Scalar spin chirality of three spins and its coupling to flux

Conventions and claims

Lecturer: Put three spins ½ on the corners of an equilateral triangle, numbered 1, 2, 3 counterclockwise as seen from the positive z axis. Measure spin in units of ħ, so that [sˣ, sʸ] = isᶻ on each site, while spins on different sites commute. The square of the total spin is written S², with eigenvalues S(S + 1), and its z component has the eigenvalue M. The scalar spin chirality is χ = s₁·(s₂ × s₃).

Write a product state as |α,β,γ⟩, with the spin projections of sites 1, 2, 3 in that order. The operator Pᵢⱼ exchanges the spin states of sites i and j. The cyclic permutation P₁₂₃ carries each spin state one site forward, P₁₂₃|α,β,γ⟩ = |γ,α,β⟩, and P₁₃₂ is its inverse. The first claim is

χ = (i/4)(P₁₂₃ − P₁₃₂),   (1)

χ² = (15/4 − S²)/16,   (2)

with χ equal to 0 for S = 3/2 and to ±√3/4 for S = 1/2.

Student: There is an i in (1), and χ is supposed to be an observable. Besides, I could have numbered the corners the other way round.

Lecturer: A permutation is unitary, so P₁₃₂ is the adjoint of P₁₂₃. Their difference is anti-Hermitian, and the factor i makes it Hermitian. Exchanging two labels reverses the triple product and swaps the two cyclic permutations, so both sides of (1) change sign together. The numbering fixes the sign of χ, and the same numbering will fix the sign of the flux.

Student: A flux acts on moving charges. These spins sit still.

Lecturer: For the second claim we let them move. Take the half-filled Hubbard triangle: three electrons, one orbital of zero energy on each site, and a repulsion U > 0 between two electrons on the same site. Let c†(j,σ) create an electron of spin σ on site j, with site numbers taken modulo 3, and identify |α,β,γ⟩ with c†(1,α)c†(2,β)c†(3,γ)|vac⟩.

Of the 20 three-electron states, these eight have one electron per site; call their projector Π. Each of the other twelve has one doubly occupied site and one empty site; their projector is Q = 1 − Π. The interaction is therefore UQ. The operator Aᵢⱼ = Σ c†(i,σ)c(j,σ), summed over σ, moves an electron from j to i, and the Hamiltonian is

H = T + UQ,
T = −t exp(−iφ/3)(A₂₁ + A₃₂ + A₁₃) − t exp(iφ/3)(A₁₂ + A₂₃ + A₃₁),   (3)

with t > 0. The phases follow the Peierls rule: a hop of the charge −e acquires the phase −e/ħ times the line integral of the vector potential along the hop. By Stokes' theorem the phases of the forward hops 1 → 2 → 3 → 1 add up to −φ, where φ = eΦ/ħ and Φ is the flux through the triangle along +z. The second claim is that for t ≪ U the eight low states of H are described by

H_eff = (4t²/U) Σ (sᵢ·sⱼ − 1/4) + (24t³/U²)(sin φ) χ + O(t⁴/U³),   (4)

where the sum runs over the three bonds.

Student: You shared the phase equally among the bonds, which is a choice of gauge. And you left out the Zeeman energy of the field that makes the flux.

Lecturer: Multiplying the operators of each site by a phase factor redistributes the bond phases in any way that keeps their sum, and it leaves the spins and Q unchanged. So the equal shares lose nothing. I take the Zeeman energy to be isotropic and the same on all sites. It is then proportional to M, commutes with H and drops out of the spacing of levels with equal M, which is what we shall compare.

First route: permutation algebra and virtual hops

Lecturer: For two spins, (sᵢ + sⱼ)² = 3/2 + 2sᵢ·sⱼ equals 2 on the triplet and 0 on the singlet. The exchange Pᵢⱼ is +1 on the triplet and −1 on the singlet. Hence

Pᵢⱼ = 1/2 + 2sᵢ·sⱼ.   (5)

Now commute two exchanges that share site 2. With a, b, c running over the Cartesian components and ε the Levi-Civita symbol,

[P₁₂, P₂₃] = 4 Σ s₁ᵃ s₃ᵇ [s₂ᵃ, s₂ᵇ] = 4i Σ ε(a,b,c) s₁ᵃ s₃ᵇ s₂ᶜ = −4iχ.

Student: I would have written +4iχ.

Lecturer: The indices a, b, c belong to the sites 1, 3, 2 in that order, so the sum is s₁·(s₃ × s₂) = −χ. Next find what the products do. In P₁₂P₂₃ the right factor acts first, taking |α,β,γ⟩ to |α,γ,β⟩, and the left factor then gives |γ,α,β⟩. So P₁₂P₂₃ = P₁₂₃, and its inverse is P₂₃P₁₂ = P₁₃₂. The commutator thus says P₁₂₃ − P₁₃₂ = −4iχ, which is (1).

To square it, note that each cyclic permutation is the square of the other and that their product is 1. This gives

χ² = (2 − P₁₂₃ − P₁₃₂)/16.

Student: That still contains operators on three spins, whereas S² is built from pairs. I don't see how they can be related.

Lecturer: Through the fact that a spin ½ has two states. In any product state at least two of the three labels agree, so antisymmetrising over the three sites gives zero. The antisymmetriser is proportional to the even permutations minus the odd ones, 1 + P₁₂₃ + P₁₃₂ − K, where K = P₁₂ + P₂₃ + P₁₃. Also, S² = 9/4 + 2 Σ sᵢ·sⱼ, so (5) gives K = S² − 3/4. Together,

1 + P₁₂₃ + P₁₃₂ = K = S² − 3/4.   (6)

Insert P₁₂₃ + P₁₃₂ = S² − 7/4 into χ² and you have (2). For S = 3/2, S² is 15/4 and χ vanishes. For S = 1/2, S² is 3/4 and χ² = 3/16.

Student: A square doesn't tell me that both signs occur.

Lecturer: Three spins ½ couple to one quartet and two doublets, so there are two states with S = 1/2 for each M = ±1/2. By (1), χ commutes with the total spin, as permutations do, and it can be diagonalised in this pair of states. Conjugation by P₁₂ swaps the two cyclic permutations, so P₁₂χP₁₂ = −χ. Thus P₁₂ turns an eigenstate of χ into one with the opposite eigenvalue and the same S and M. One doublet has +√3/4 and the other −√3/4.

Student: Now the electrons. How do you get rid of the twelve states with a doubly occupied site?

Lecturer: One hop out of a singly occupied configuration creates a doubly occupied site, so ΠTΠ = 0. Project HΨ = EΨ with Q to get (E − U − QTQ)QΨ = QTΠΨ. Solve for QΨ and put it into the equation projected with Π:

E ΠΨ = ΠTQ (E − U − QTQ)⁻¹ QTΠΨ.

For a low level and t ≪ U, the inverse expands as −1/U + (QTQ − E)/U² + … . The first term shows that E is of order t²/U, so the term containing E contributes at order t⁴/U³. Because ΠTΠ = 0, the projectors Q between the hops can be dropped from the two terms that remain:

H_eff = −ΠT²Π/U + ΠT³Π/U² + O(t⁴/U³).   (7)

Student: You now have strings of fermion operators, and you want permutations of spins. I expect signs to go missing.

Lecturer: Then group the operators into pairs on one site. Define Xⱼ(α,β) = c†(j,α)c(j,β). Such a pair passes the operators of other sites without a sign, and on a singly occupied site it turns spin β into spin α. The anticommutation rule reads c(j,α)c†(j,β) = δ(α,β) − Xⱼ(β,α). Acting on the eight spin states, and with all spin labels summed,

AᵢⱼAⱼᵢ = Σ Xᵢ(α,β)[δ(α,β) − Xⱼ(β,α)] = 1 − Pᵢⱼ.   (8)

Two hops restore single occupancy when the second undoes the first. Their phases cancel, and each bond can be crossed in two directions, so ΠT²Π = 2t² Σ (1 − Pᵢⱼ). By (5), 1 − Pᵢⱼ = −2(sᵢ·sⱼ − 1/4), and the first term of (7) becomes the first term of (4).

Student: With three hops there are many more paths. How do you know you have them all?

Lecturer: Every site must lose as many electrons as it gains, so the net flow is the same through all three bonds. Zero net flow needs an even number of hops. A nonzero flow needs at least one hop on every bond. Three hops therefore mean one on each bond, all forward or all backward, in any of six orders in time.

Take the forward circuits that begin with A₂₁. In the first of them the doubly occupied site travels:

A₁₃A₃₂A₂₁ = Σ c†(1,γ)c(3,γ) c†(3,β)c(2,β) c†(2,α)c(1,α).

Move the last operator past four others, which costs no sign, and use the anticommutation rule on sites 2 and 3:

A₁₃A₃₂A₂₁ = Σ X₁(γ,α)[δ(γ,β) − X₃(β,γ)][δ(β,α) − X₂(α,β)]
= 1 − P₁₂ − P₁₃ + P₁₂₃.   (9)

The last term is Σ X₁(γ,α)X₂(α,β)X₃(β,γ), which takes |α,β,γ⟩ to |γ,α,β⟩, as P₁₂₃ should.

In the other order the empty site travels. The anticommutation rules give [A₁₃, A₃₂] = A₁₂, so (8) and (9) yield

A₃₂A₁₃A₂₁ = A₁₃A₃₂A₂₁ − A₁₂A₂₁ = P₁₂₃ − P₁₃.   (10)

These two add up to 1 − P₁₂ − 2P₁₃ + 2P₁₂₃. The other four orders follow by relabelling the sites cyclically, which permutes the three exchanges and leaves P₁₂₃ unchanged. The sum of all six forward circuits is W = 3(1 − K) + 6P₁₂₃.

Student: That isn't χ. It has a Hermitian part, which will give me a term in cos φ.

Lecturer: Its Hermitian part is 3(1 + P₁₂₃ + P₁₃₂ − K), and this vanishes by (6). What remains is

W = 3(P₁₂₃ − P₁₃₂) = −12iχ.   (11)

A forward circuit carries the amplitude −t³ exp(−iφ). The backward circuits are the adjoints of the forward ones. Hence

ΠT³Π = −t³[exp(−iφ)(−12iχ) + exp(iφ)(12iχ)] = 24t³(sin φ) χ.

Divide by U², as (7) requires, and you have the second term of (4).

Second route: waves on the ring and a secular equation

Student: That rested on a commutator of exchanges and on a truncated series. Can you get the result with neither, and without counting paths?

Lecturer: Start again from the definition of χ and find its eigenvectors. The triple product is a determinant of spin components. Expand it along the z components and use s± = sˣ ± isʸ:

χ = (i/2)[s₁ᶻ(s₂⁺s₃⁻ − s₂⁻s₃⁺) + s₂ᶻ(s₃⁺s₁⁻ − s₃⁻s₁⁺) + s₃ᶻ(s₁⁺s₂⁻ − s₁⁻s₂⁺)].   (12)

Every term contains a raising operator, so χ annihilates the state |F⟩ = |↑,↑,↑⟩. For M = 1/2, let |j⟩ be the state with its one down spin on site j. Apply (12) to |1⟩. The first group gives zero, the second gives −(i/4)|3⟩ and the third gives (i/4)|2⟩. Since (12) is unchanged by cyclic relabelling,

χ|j⟩ = (i/4)(|j + 1⟩ − |j − 1⟩).   (13)

By their definitions P₁₂₃|j⟩ = |j + 1⟩ and P₁₃₂|j⟩ = |j − 1⟩, and both leave |F⟩ unchanged. So the two sides of (1) agree on these four states.

Student: Four out of eight.

Lecturer: Flip all three spins with the operator 8s₁ˣs₂ˣs₃ˣ. It keeps each sˣ and reverses each sʸ and sᶻ. Every term of the determinant has one factor of each kind, so the flip commutes with χ. It also commutes with the permutations and with S², and it carries our four states into the other four. That proves (1).

Equation (13) describes one down spin moving on a ring, so its eigenvectors are the waves

ψ(k) = (1/√3) Σⱼ exp(ikj)|j⟩,   k = 0, ±2π/3.

Shifting the summation index in each term of (13) gives

χψ(k) = λψ(k),   λ = (i/4)[exp(−ik) − exp(ik)] = ½ sin k.   (14)

Thus λ = 0 for k = 0 and λ = ±√3/4 for k = ±2π/3. The state ψ(0) is proportional to the total lowering operator applied to |F⟩, so it has S = 3/2. The total raising operator annihilates the other two, because their three coefficients add up to zero, so they have S = 1/2. On each of these states, on |F⟩ and on their flipped partners, χ² has the value (15/4 − S²)/16. They form a basis, which proves (2).

Student: For the Hubbard triangle you are facing a matrix with 20 rows.

Lecturer: H commutes with the total spin, and every multiplet of three electrons has a member with M = 1/2. So the nine states with two up electrons and one down electron contain every energy. Introduce the orbitals b†(q,σ) = (1/√3) Σⱼ exp(iqj) c†(j,σ), with q = 0, ±2π/3 taken modulo 2π. A forward hop multiplies such an orbital by exp(−iq), so T in (3) is diagonal in them, with the energies

η(q) = −2t cos(q + φ/3).

The three energies add up to zero. In |F⟩ all three up orbitals are full, so its kinetic energy is zero. Our nine states are obtained by removing one up electron and adding one down electron:

|q,k⟩ = b†(q + k,↓) b(q,↑)|F⟩.

They are orthonormal eigenstates of T, with the eigenvalues d(q) = η(q + k) − η(q).

Student: But the interaction is simple on sites, and you have just left the sites.

Lecturer: The interaction is U(1 − Π), and for M = 1/2 the projector Π is the sum of the projectors on the three waves ψ(k). Since |j⟩ = c†(j,↓)c(j,↑)|F⟩, inserting the definition of the orbitals and summing over q gives

ψ(k) = (1/√3) Σ |q,k⟩,   summed over q at fixed k.

So Π does not connect different k, and at fixed k each of its nine matrix elements is 1/3. The Hamiltonian splits into three blocks of three rows, with the elements

H(q,q′) = [U + d(q)] δ(q,q′) − U/3.   (15)

Each block contains one singly occupied state, ψ(k), whose chirality we know from (14). For k = 0 all d(q) vanish and the eigenvalues are 0, U, U. The zero belongs to ψ(0), so the quartet has E = 0 for every t and φ.

For k = ±2π/3, the difference of the two cosines is

d(q) = ±2√3 t sin(q + φ/3 ± π/3).   (16)

Put x = U − E and let f(x) be the product of the three factors x + d(q). Expand the secular determinant of (15) column by column. Terms with two or more of the constant columns −U/3 vanish, which leaves

f(x) − (U/3)f′(x) = 0.

Student: You still have to multiply out three sines with shifted arguments.

Lecturer: The triple-angle formula does it. With θ = φ/3 ± π/3, the three numbers sin(q + θ) are the roots of 4z³ − 3z + sin 3θ = 0. Their sum is 0, the sum of their products in pairs is −3/4, and their product is −(sin 3θ)/4 = (sin φ)/4. Restoring the factor ±2√3 t of (16),

f(x) = x³ − 9t²x ± 6√3 t³ sin φ.

The last coefficient, ±6√3, is 24λ. The secular equation is now x³ − Ux² − 9t²x + 3t²U + 24λt³ sin φ = 0, or, in terms of the energy,

E(U − E)² − 9t²E + 6t²U = 24λt³ sin φ.   (17)

No expansion in t has been made. The flux enters these levels through the product λ sin φ, so the two low doublets are degenerate at sin φ = 0 for any t/U.

Student: A cubic has three roots. How do you know that one of them deserves to be called a spin state?

Lecturer: At t = 0 the roots are 0, U, U. By (16) the norm of T in a block is at most 2√3 t, and by Weyl's inequality no eigenvalue of a Hermitian matrix moves further than the norm of a Hermitian perturbation. For U > 4√3 t, the root that starts from zero therefore stays below all the levels that start from U.

To expand it, set y = E/U, τ = t/U and g = 24λ sin φ. Equation (17) becomes

y = −6τ² + gτ³ + 9τ²y + 2y² − y³.

At τ = 0 the root y = 0 is simple, so it has a power series in τ, which we find by iteration. The first two terms can be read off. Putting them into the right side gives the coefficient −54 + 72 = 18 for τ⁴ and 9g − 24g = −15g for τ⁵. Hence

E = −6t²/U + (24t³/U²)λ sin φ + 18t⁴/U³ − 15(24t⁵/U⁴)λ sin φ + O(t⁶/U⁵).   (18)

Student: Those are numbers. Equation (4) is an operator.

Lecturer: The singly occupied part of the low eigenstate in block k is proportional to ψ(k), and spin rotations supply the other values of M. So define H_eff as the operator with these spin states as eigenvectors and these energies as eigenvalues. The sum Σ (sᵢ·sⱼ − 1/4) equals (S² − 15/4)/2, which is 0 on the quartet and −3/2 on the doublets. Multiplied by 4t²/U, it gives 0 and −6t²/U. The operator χ is 0 on the quartet and λ on the doublets. Thus (4) reproduces the zero of the quartet and the first two terms of (18) on a complete basis, which is the claim.

We also get the correction to the splitting Δ = E(λ = √3/4) − E(λ = −√3/4). The equation for y is unchanged when τ and g both change sign, so terms odd in g are odd in τ, and

Δ = 12√3 (t³/U²)(sin φ)[1 − 15t²/U² + O(t⁴/U⁴)].   (19)

Student: But the true eigenstates have doubly occupied sites mixed in. Is λ still their chirality?

Lecturer: It is a label, fixed by the conserved k. The spin of an empty or doubly occupied site is zero, so χ vanishes on the twelve states of Q, and its mean value is λ times the weight ⟨Π⟩. The Hellmann–Feynman theorem gives ∂E/∂U = ⟨Q⟩. With (18),

⟨χ⟩ = λ(1 − ∂E/∂U) = λ[1 − 6t²/U² + O(t³/U³)].   (20)

Student: And at zero flux, where the two doublets have the same energy, does the sign of λ mean anything for the charges?

Lecturer: The electric current circulating along 1 → 2 → 3 is I = −∂E/∂Φ = −(e/ħ)∂E/∂φ. To third order in t, this is I = −[24et³/(ħU²)]λ cos φ. At zero flux the two doublets carry equal and opposite currents.

The size of the term in a model

Student: I'd like to see how far apart the two routes are in numbers.

Lecturer: Take a model of three quantum dots in a semiconductor, with the assumed side length L = 100 nm and the assumed parameters t = 0.2 meV and U = 4 meV. These satisfy U > 4√3 t. A perpendicular field B = 0.2 T gives the flux Φ = (√3/4)L²B and the phase φ = 1.32. Since sin φ is positive, the doublet with λ = −√3/4 lies lower.

Equation (4) puts the two doublets at −0.0650 meV and −0.0550 meV, with a splitting of 0.01006 meV. The low roots of (17) are −0.0644 meV and −0.0547 meV, with a splitting of 0.009691 meV. The third-order splitting is too large by 3.8 percent. Including the correction in (19) gives 0.009679 meV. With ∂E/∂U taken from (17), the mean chirality (20) of the lower doublet is −0.426, against the label λ = −0.433.

The third-order splitting from (4) follows the exact one from (17) at weak hopping and rises ever further above it as t grows. You can see this in the plot of Δ against t, with U = 4 meV and φ = 1.32 held fixed. With the correction in (19) the curve falls slightly below the exact one, but stays much closer to it, even where U = 4√3 t.

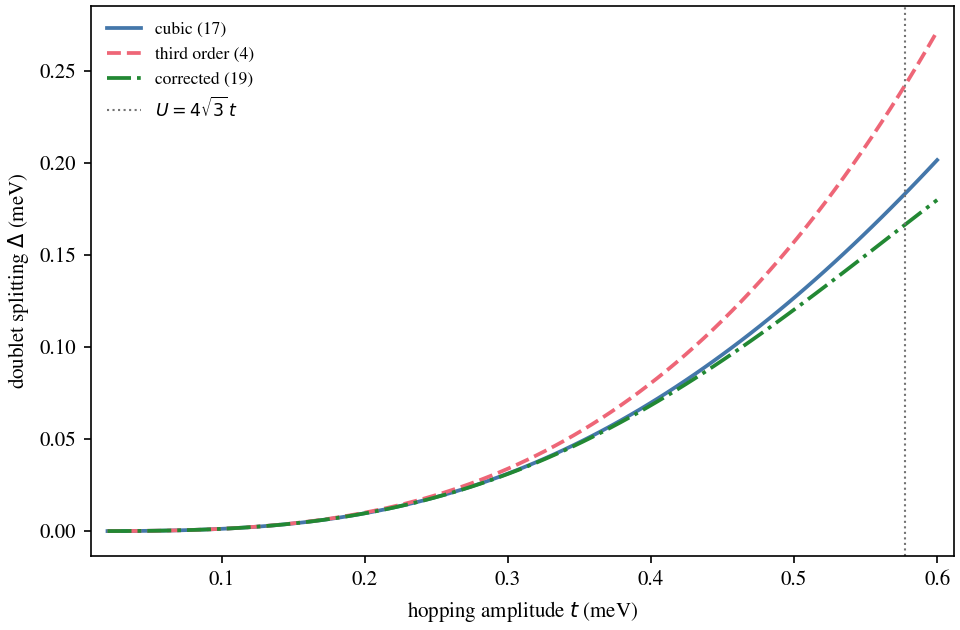

Student: And if the three sites are the ions of an equilateral Cu₃ triangle?

Lecturer: Model it by the same Hamiltonian, with the assumed values L = 0.5 nm, t = 0.2 eV and U = 4 eV. In the same field φ = 3.29 × 10⁻⁵, and (4) gives a splitting of 3.42 × 10⁻⁴ meV. In this model t³/U² is larger than for the dots, yet the splitting is smaller, because the small area encloses so little flux. Both sets of numbers belong to the models and their assumed parameters.

What each route assumes

Student: The routes agree, but perhaps they agree because they assume the same things.

Lecturer: They share the model. For (1) and (2) the premise is three spins ½. For (4) the premises are three electrons in three orbitals of equal energy, one on-site repulsion U, hopping that does not depend on spin, and a field that enters the hopping through the Peierls phase. The plus sign in (4) goes with the sign −t in (3), the charge −e, and the use of one sense of circulation for both χ and Φ. Reversing the sign of t, or of the flux, reverses the chiral term. Renumbering the corners in the opposite sense reverses both χ and φ and leaves it unchanged.

Student: What does the first route need beyond that?

Lecturer: It needs t ≪ U from the outset, because it expands the inverse operator to reach (7), and it stops at third order. It uses the two-state nature of the spin in (5) and (6), and (6) is what removes the term in cos φ.

It does not need the threefold symmetry. Give the bonds different hopping amplitudes t₁₂, t₂₃, t₃₁, all small compared with U. The two-hop processes stay on one bond, so each bond gets its own exchange constant 4tᵢⱼ²/U. Each three-hop circuit uses every bond once, so the chiral term becomes (24t₁₂t₂₃t₃₁/U²)(sin φ) χ. The operator survives, but χ need no longer label the levels: an extra term proportional to P₁₂ connects the two chiralities, since P₁₂χP₁₂ = −χ.

Student: And the second?

Lecturer: It needs equal hopping amplitudes, because the waves b†(q,σ) must diagonalise T for H to split into the blocks (15). It uses the invariance under spin rotations to extend the results from M = 1/2 to whole multiplets. In return it makes no assumption about t/U up to and including the cubic (17). The condition U > 4√3 t is sufficient to keep the low levels apart from the others, and t ≪ U enters when the low root is expanded in (18). So the first route establishes the chiral term for any bonds at weak hopping, and the second gives the levels at any hopping for equal bonds. For equal bonds and weak hopping, both give the term (24t³/U²)(sin φ) χ.